# Chain mapping of the hybridisation function and the cluster limit

**Result.** A bath with hybridisation function $\Delta(z)$ is unitarily equivalent to a semi-infinite chain. Its first site couples to the local orbital with $V_1^2=\frac1\pi\int\Gamma\,d\omega$ and lies at the centroid of $\Gamma$. The first $M$ sites reproduce the moments $0,\dots,2M-1$ of $\Gamma/\pi$. The case $M=1$ is the ligand-field cluster.

## 1. Premises and conventions

- Hybridisation is diagonal in the symmetry channels of the local shell. Each channel then has its own bath; one channel is written out, with local operator $d$.
- $H_{\rm loc}$ holds the multiplet interaction, the ligand-independent crystal field and the core-hole potential. It acts on local and core orbitals only.
- The bath is non-interacting, with $\{c_\omega,c^\dagger_{\omega'}\}=\delta(\omega-\omega')$. Phases are absorbed in $c_\omega$, so the coupling $v(\omega)$ is real and positive.
- $\omega$ runs over $S$, a finite union of bounded intervals. $v^2$ is integrable and piecewise continuous on $S$. Gaps between the intervals are allowed.

The Hamiltonian is

$$H=H_{\rm loc}+\int_S\omega\,c_\omega^\dagger c_\omega\,d\omega+\int_S v(\omega)\,(d^\dagger c_\omega+c_\omega^\dagger d)\,d\omega .$$

Define

$$\Delta(z)=\int_S\frac{v^2(\omega)}{z-\omega}\,d\omega,\qquad \Gamma(\omega)=-\mathrm{Im}\,\Delta(\omega+i0^+).$$

Since $\mathrm{Im}\,(x+i0^+)^{-1}=-\pi\delta(x)$, at points of continuity

$$\Gamma(\omega)=\pi v^2(\omega).$$

The moments are

$$\mu_k=\frac1\pi\int_S\Gamma(\omega)\,\omega^k\,d\omega .$$

For $|z|$ larger than every $|\omega|$ in $S$, the geometric series gives $\Delta(z)=\sum_{k\ge0}\mu_k z^{-k-1}$.

## 2. The first site

Collect everything that couples to $d$ into one orbital:

$$f_1=\frac1{V_1}\int_S v(\omega)\,c_\omega\,d\omega .$$

Normalisation $\{f_1,f_1^\dagger\}=1$ requires

$$V_1^2=\int_S v^2\,d\omega=\frac1\pi\int_S\Gamma\,d\omega=\mu_0 .$$

The coupling term becomes $V_1(d^\dagger f_1+f_1^\dagger d)$. No other bath orbital orthogonal to $f_1$ couples to $d$.

Introduce the normalised weight and its average,

$$w(\omega)=\frac{\Gamma(\omega)}{\pi V_1^2},\qquad \langle A\rangle=\int_S w(\omega)A(\omega)\,d\omega,\qquad \langle1\rangle=1 .$$

The energy of $f_1$ is the expectation value of the bath energy in the orbital $\sqrt w$:

$$\varepsilon_1=\langle\omega\rangle=\frac{\int_S\omega\,\Gamma\,d\omega}{\int_S\Gamma\,d\omega}=\frac{\mu_1}{\mu_0}.$$

This is the centroid.

## 3. Lanczos recurrence

Repeated action of the bath energy on $\sqrt w$ produces functions $\sqrt w$ times a polynomial. Orthonormalise these polynomials. Start from $p_{-1}=0$, $p_0=1$, $t_0=0$ and set, for $n\ge1$,

$$t_n p_n=(\omega-\varepsilon_n)\,p_{n-1}-t_{n-1}\,p_{n-2},\qquad \varepsilon_n=\langle\omega\,p_{n-1}^2\rangle ,$$

with $t_n>0$ chosen so that $\langle p_n^2\rangle=1$.

**Claim:** $\langle p_mp_n\rangle=\delta_{mn}$. Proof by induction. Let $p_0,\dots,p_{n-1}$ be orthonormal and call the right-hand side $r$.

- Overlap with $p_{n-1}$: $\langle\omega p_{n-1}^2\rangle-\varepsilon_n=0$.
- Overlap with $p_{n-2}$: the previous recurrence step gives $\omega p_{n-2}=t_{n-1}p_{n-1}+\varepsilon_{n-1}p_{n-2}+t_{n-2}p_{n-3}$. Hence $\langle p_{n-2}\,\omega\,p_{n-1}\rangle=t_{n-1}$, and the last term of $r$ cancels it.
- Overlap with $p_j$, $j<n-2$: $\omega p_j$ has degree at most $n-2$, so it is a combination of $p_0,\dots,p_{n-2}$ and orthogonal to $p_{n-1}$.
- $r$ has degree $n$, so it is not the zero polynomial. As $w>0$ on intervals, $\langle r^2\rangle>0$ and $t_n=\sqrt{\langle r^2\rangle}$ exists.

The recurrence therefore never stops, and $p_n$ has leading coefficient $1/(t_1t_2\cdots t_n)$.

## 4. The chain Hamiltonian

Define chain operators

$$f_n=\int_S\varphi_n(\omega)\,c_\omega\,d\omega,\qquad \varphi_n=\sqrt{w}\,p_{n-1}.$$

Orthonormality of the $p_n$ gives $\{f_m,f_n^\dagger\}=\delta_{mn}$. For $n=1$ this is the orbital of section 2, because $v=V_1\sqrt w$.

**Completeness.** Let $g$ be square-integrable on $S$ and orthogonal to every $\varphi_n$. Then $\int_S\sqrt w\,g\,\omega^k\,d\omega=0$ for all $k$. The function $\sqrt w\,g$ is integrable by the Cauchy–Schwarz inequality. By the Weierstrass theorem polynomials approximate every continuous function uniformly on a bounded closed set containing $S$, so $\sqrt w\,g=0$ almost everywhere. Since $w>0$ on $S$, $g=0$.

The map $c_\omega\to f_n$ is thus unitary. Its inverse is $c_\omega=\sum_n\varphi_n(\omega)f_n$, and

$$\int_S\omega\,c_\omega^\dagger c_\omega\,d\omega=\sum_{mn}T_{mn}f_m^\dagger f_n,\qquad T_{mn}=\langle p_{m-1}\,\omega\,p_{n-1}\rangle .$$

The recurrence, read as $\omega p_{n-1}=t_np_n+\varepsilon_np_{n-1}+t_{n-1}p_{n-2}$, shows that $T$ is tridiagonal: $T_{nn}=\varepsilon_n$ and $T_{n,n+1}=T_{n+1,n}=t_n$. Therefore

$$H=H_{\rm loc}+V_1(d^\dagger f_1+f_1^\dagger d)+\sum_{n\ge1}\Big[\varepsilon_nf_n^\dagger f_n+t_n(f_n^\dagger f_{n+1}+f_{n+1}^\dagger f_n)\Big].$$

The transformation touches bath operators only, so $H_{\rm loc}$ keeps its form with all its interactions.

## 5. Truncation and continued fraction

Keep sites $1,\dots,M$ and set $t_M=0$. Let $T_M$ be the upper left $M\times M$ block of $T$. Diagonalise it, $T_M=U\,\mathrm{diag}(e_1,\dots,e_M)\,U^{\rm T}$. The bath then has levels $e_k$ with couplings $V_1U_{1k}$, and its hybridisation function is

$$\Delta_M(z)=\sum_{k=1}^M\frac{V_1^2U_{1k}^2}{z-e_k}=V_1^2\big[(z-T_M)^{-1}\big]_{11}.$$

Let $g_n(z)$ be the first diagonal element of the resolvent of sites $n,\dots,M$. Its column $x$ obeys

$$(z-\varepsilon_n)x_n-t_nx_{n+1}=1 .$$

The remaining equations describe sites $n+1,\dots,M$ driven by the source $t_nx_n$ on site $n+1$, so $x_{n+1}=g_{n+1}t_nx_n$. With $g_n=x_n$,

$$g_n=\frac1{z-\varepsilon_n-t_n^2g_{n+1}},\qquad g_{M+1}=0 .$$

Iteration yields

$$\Delta_M(z)=\cfrac{V_1^2}{z-\varepsilon_1-\cfrac{t_1^2}{z-\varepsilon_2-\cdots-\cfrac{t_{M-1}^2}{z-\varepsilon_M}}}.$$

## 6. Moment theorem

Applying the recurrence $k$ times to $p_0=1$ gives $\omega^k=\sum_n(T^k)_{n1}\,p_{n-1}$. Averaging leaves $n=1$:

$$\mu_k=V_1^2\,(T^k)_{11}.$$

The truncated bath has, by expansion of its resolvent at large $|z|$,

$$\mu_k^{(M)}=V_1^2\,(T_M^k)_{11}.$$

$(T^k)_{11}$ is a sum over walks of $k$ steps from site 1 back to site 1. A step either stays on site $n$ (factor $\varepsilon_n$) or crosses the bond between $n$ and $n+1$ (factor $t_n$). To visit site $M+1$ and return takes at least $2M$ steps. Hence

$$\mu_k^{(M)}=\mu_k,\qquad k=0,1,\dots,2M-1 .$$

These are $2M$ moments. At $k=2M$ exactly one walk is lost, straight out to site $M+1$ and straight back:

$$\mu_{2M}-\mu_{2M}^{(M)}=V_1^2\,t_1^2t_2^2\cdots t_M^2>0 .$$

Consequently, at large $|z|$,

$$\Delta(z)-\Delta_M(z)=\frac{V_1^2t_1^2\cdots t_M^2}{z^{2M+1}}+O(z^{-2M-2}).$$

**Uniqueness.** An $M$-site chain has $2M$ parameters: $V_1$, $\varepsilon_1,\dots,\varepsilon_M$ and $t_1,\dots,t_{M-1}$. The moments fix them one after another:

- $\mu_0$ fixes $V_1>0$.
- $\mu_{2n-1}$ contains $\varepsilon_n$ in one walk, with factor $V_1^2t_1^2\cdots t_{n-1}^2$. All its other walks contain earlier parameters.
- $\mu_{2n}$ contains $t_n$ in one walk, with value $V_1^2t_1^2\cdots t_n^2$. All its other walks contain earlier parameters.

So no other $M$-site chain with positive $V_1$ and $t_n$ has the same $2M$ moments.

**Local propagator.** Take the non-interacting case $H_{\rm loc}=\varepsilon_dd^\dagger d$. The one-particle resolvent equations are

$$(z-\varepsilon_d)G=1+\int_Sv\,g_\omega\,d\omega,\qquad (z-\omega)g_\omega=vG ,$$

where $g_\omega$ is the bath amplitude. Eliminating $g_\omega$,

$$G=\frac1{z-\varepsilon_d-\Delta(z)} .$$

With $G_M$ built from $\Delta_M$, $G_M^{-1}-G^{-1}=\Delta-\Delta_M$, so $G-G_M=G\,G_M(\Delta-\Delta_M)$. Both propagators start as $1/z$. The difference starts at $z^{-2M-3}$, and the moments $0,\dots,2M+1$ of the local spectrum are reproduced.

## 7. The cluster limit

For $M=1$,

$$H_1=H_{\rm loc}+V_1(d^\dagger f_1+f_1^\dagger d)+\varepsilon_1f_1^\dagger f_1,\qquad \Delta_1(z)=\frac{V_1^2}{z-\varepsilon_1}.$$

This is the ligand-field cluster: one ligand orbital per local orbital, with hopping $V_1$ and ligand energy $\varepsilon_1$. In the non-interacting case its levels are

$$E_\pm=\frac{\varepsilon_d+\varepsilon_1}2\pm\sqrt{\Big(\frac{\varepsilon_d-\varepsilon_1}2\Big)^2+V_1^2}.$$

The first neglected hopping follows from $t_1p_1=\omega-\varepsilon_1$:

$$t_1^2=\langle(\omega-\varepsilon_1)^2\rangle .$$

It is the variance of the normalised $\Gamma$. To bound the error of the cluster, use the identity

$$\frac1{z-\omega}=\frac1{z-\varepsilon_1}+\frac{\omega-\varepsilon_1}{(z-\varepsilon_1)^2}+\frac{(\omega-\varepsilon_1)^2}{(z-\varepsilon_1)^2(z-\omega)} .$$

Average it. The middle term vanishes because $\varepsilon_1$ is the centroid:

$$\Delta(z)-\Delta_1(z)=\frac{V_1^2}{(z-\varepsilon_1)^2}\Big\langle\frac{(\omega-\varepsilon_1)^2}{z-\omega}\Big\rangle .$$

If $z\neq\varepsilon_1$ has distance $\ell>0$ from $S$, then

$$|\Delta(z)-\Delta_1(z)|\le\frac{V_1^2\,t_1^2}{|z-\varepsilon_1|^2\,\ell}.$$

**Scaling.** Let $\omega=c+sx$ with a fixed weight in $x$, whose chain coefficients are $a_n$ and $b_n$. Multiplying the recurrence in $x$ by $s$ gives

$$\varepsilon_n=c+s\,a_n,\qquad t_n=s\,b_n .$$

For $s\to0$ at fixed $V_1$ and fixed $z\ne c$, $t_1\to0$ and $\varepsilon_1\to c$. The bound then gives $\Delta(z)\to V_1^2/(z-c)$: a bath narrowed to one energy is the cluster.

## 8. Two closed forms

**Semi-ellipse.** $\Gamma=\Gamma_0\sqrt{1-(\omega/D)^2}$ for $|\omega|<D$. The area is $\pi\Gamma_0D/2$, so $V_1^2=\Gamma_0D/2$. Put $\omega=D\cos\theta$ and

$$p_n=\frac{\sin (n+1)\theta}{\sin\theta},$$

which is a polynomial of degree $n$ in $\cos\theta$. The weight turns the average into

$$\langle p_mp_n\rangle=\frac2\pi\int_0^\pi\sin(m+1)\theta\,\sin(n+1)\theta\,d\theta=\delta_{mn}.$$

From $2\cos\theta\sin(n+1)\theta=\sin(n+2)\theta+\sin n\theta$,

$$\omega p_n=\frac D2\,p_{n+1}+\frac D2\,p_{n-1}\quad\Rightarrow\quad \varepsilon_n=0,\qquad t_n=\frac D2 .$$

**Flat band.** $\Gamma=\Gamma_0$ for $|\omega|<D$, so $V_1^2=2\Gamma_0D/\pi$ and $w=1/(2D)$. Put $x=\omega/D$. The Legendre polynomials satisfy $\frac12\int_{-1}^1P_n^2\,dx=1/(2n+1)$, hence $p_n=\sqrt{2n+1}\,P_n(x)$. Their recurrence is

$$(2n-1)\,xP_{n-1}=nP_n+(n-1)P_{n-2}.$$

There is no $P_{n-1}$ on the right, so $\varepsilon_n=0$. The coefficient of $p_n$ in $\omega p_{n-1}$ is

$$t_n=D\,\sqrt{2n-1}\;\frac n{2n-1}\;\frac1{\sqrt{2n+1}}=\frac{D\,n}{\sqrt{4n^2-1}} .$$

Squaring, $t_n^2=\frac{D^2}4\big(1+\frac1{4n^2-1}\big)$: the hoppings fall monotonically from $D/\sqrt3$ towards $D/2$.

## 9. Several flat bands

Let $\Gamma$ consist of non-overlapping flat bands $j$ with centre $c_j$, half-width $D_j$ and integrated coupling $V_j^2$ (here $j=A,B,C$), so $\Gamma=\pi V_j^2/(2D_j)$ inside band $j$. Then

$$V_1^2=\sum_jV_j^2,\qquad \varepsilon_1=\sum_jw_jc_j,\qquad w_j=V_j^2/V_1^2 .$$

Let $u=\omega-\varepsilon_1$, $\delta_j=c_j-\varepsilon_1$ and $m_k=\langle u^k\rangle$. Inside a band $u=\delta_j+y$ with $y$ uniform on $[-D_j,D_j]$. Odd powers of $y$ average to zero, $y^2$ to $D_j^2/3$ and $y^4$ to $D_j^4/5$. The binomial expansion gives

$$m_2=\sum_jw_j\big(\delta_j^2+\tfrac13D_j^2\big),\qquad m_3=\sum_jw_j\big(\delta_j^3+\delta_jD_j^2\big),$$

$$m_4=\sum_jw_j\big(\delta_j^4+2\delta_j^2D_j^2+\tfrac15D_j^4\big),\qquad m_5=\sum_jw_j\big(\delta_j^5+\tfrac{10}3\delta_j^3D_j^2+\delta_jD_j^4\big).$$

Take polynomials with leading coefficient 1. The first is $u$, with norm $\langle u^2\rangle=m_2=t_1^2$. Then

$$\varepsilon_2=\varepsilon_1+a,\qquad a=\frac{m_3}{m_2}.$$

The second is $Q=(u-a)u-m_2$. It is orthogonal to 1 and to $u$, so

$$t_1^2t_2^2=\langle Q^2\rangle=\langle u^2Q\rangle=m_4-a\,m_3-m_2^2\quad\Rightarrow\quad t_2^2=\frac{m_4}{m_2}-a^2-m_2 .$$

Expanding $\langle uQ^2\rangle$ and using $a\,m_2=m_3$ and $m_1=0$,

$$\varepsilon_3=\varepsilon_1+\frac{m_5-2a\,m_4+a^2m_3}{m_2\,t_2^2}.$$

For real $E$ above all bands, integration of the definition gives

$$\Delta(E)=\sum_j\frac{V_j^2}{2D_j}\ln\frac{E-c_j+D_j}{E-c_j-D_j}.$$

## 10. Illustration: a two-gap bath

Model system: one Co $3d$ orbital in a LaCoO$_3$ layer of an oxide memory cell. Its bath is modelled by three flat bands separated by two gaps. All band parameters are assumed, and the results belong to this model. Energies count from a common zero.

| Band | assumed $c_j$ (eV) | assumed $D_j$ (eV) | assumed $V_j$ (eV) |
|---|---|---|---|
| A | −5.0 | 1.0 | 1.6 |
| B | −1.5 | 0.8 | 1.0 |
| C | 2.5 | 1.0 | 0.8 |

The gaps run from −4.00 to −2.30 eV and from −0.700 to 1.50 eV.

**Chain.** The formulas of section 9 give $V_1=$ 2.05 eV and

| $n$ | $\varepsilon_n$ (eV) | $t_n$ (eV) |
|---|---|---|
| 1 | −3.02 | 2.81 |
| 2 | −0.274 | 2.40 |
| 3 | −1.22 | not needed for $M\le3$ |

**Truncations.** The levels are the eigenvalues of $T_M$. The hybridisation is evaluated at the chosen energy $E=$ 12 eV, above all bands.

| Bath | levels (eV) | hybridisation at $E$ (eV) |
|---|---|---|
| $M=1$ | −3.02 | 0.27956 |
| $M=2$ | −4.78, 1.48 | 0.29205 |
| $M=3$ | −5.25, −1.89, 2.62 | 0.29253 |
| full | three bands | 0.29254 |

- The ligand level of the $M=1$ cluster lies in the lower gap, where $\Gamma=0$. The cluster keeps the total coupling and the centroid. Its second moment is 38.4 eV$^4$ instead of 71.5 eV$^4$; the difference is $V_1^2t_1^2$.
- The error of $\Delta_1(E)$ is 0.0130 eV, below the bound of section 7, 0.0173 eV.
- For $M=2$ the upper level lies in the upper gap. A bath with fewer than three levels cannot place one in each of three bands.
- For $M=3$ each band contains one level. This chain reproduces the six moments $\mu_0,\dots,\mu_5$ of the two-gap bath, and its $\Delta_3(E)$ is the closest of the three to the full value.

Each added chain site lowers the error of the hybridisation at every energy shown, and the error falls faster with $E$ the larger $M$ is. Plotted is $\Delta(E)-\Delta_M(E)$ above all bands, with the band parameters fixed at the assumed values of the table. The bound of section 7 stays above the error of the $M=1$ cluster throughout.

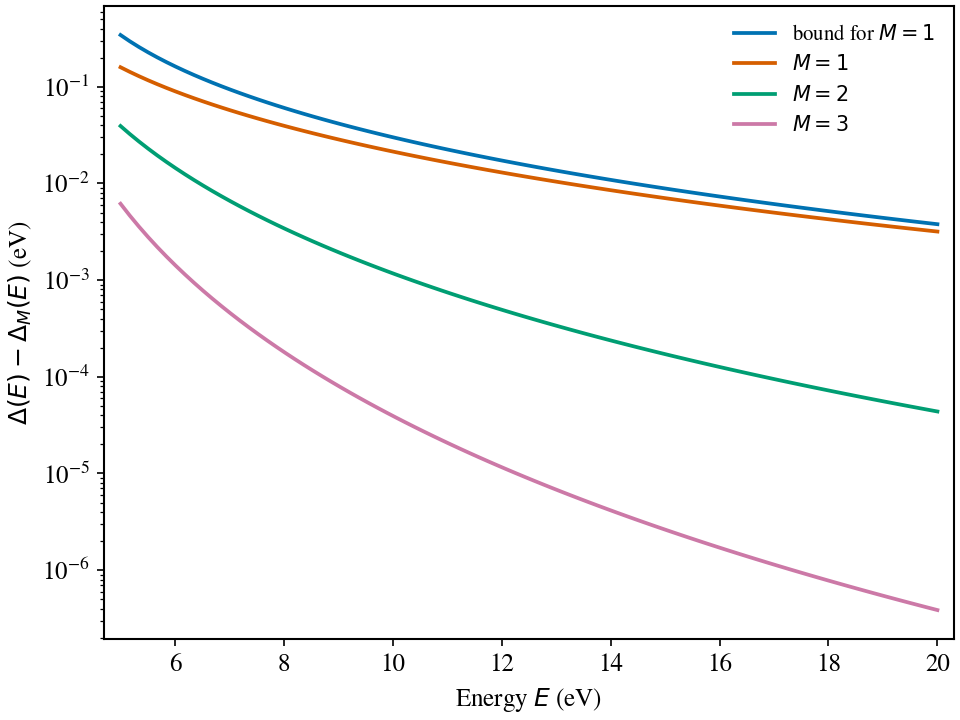

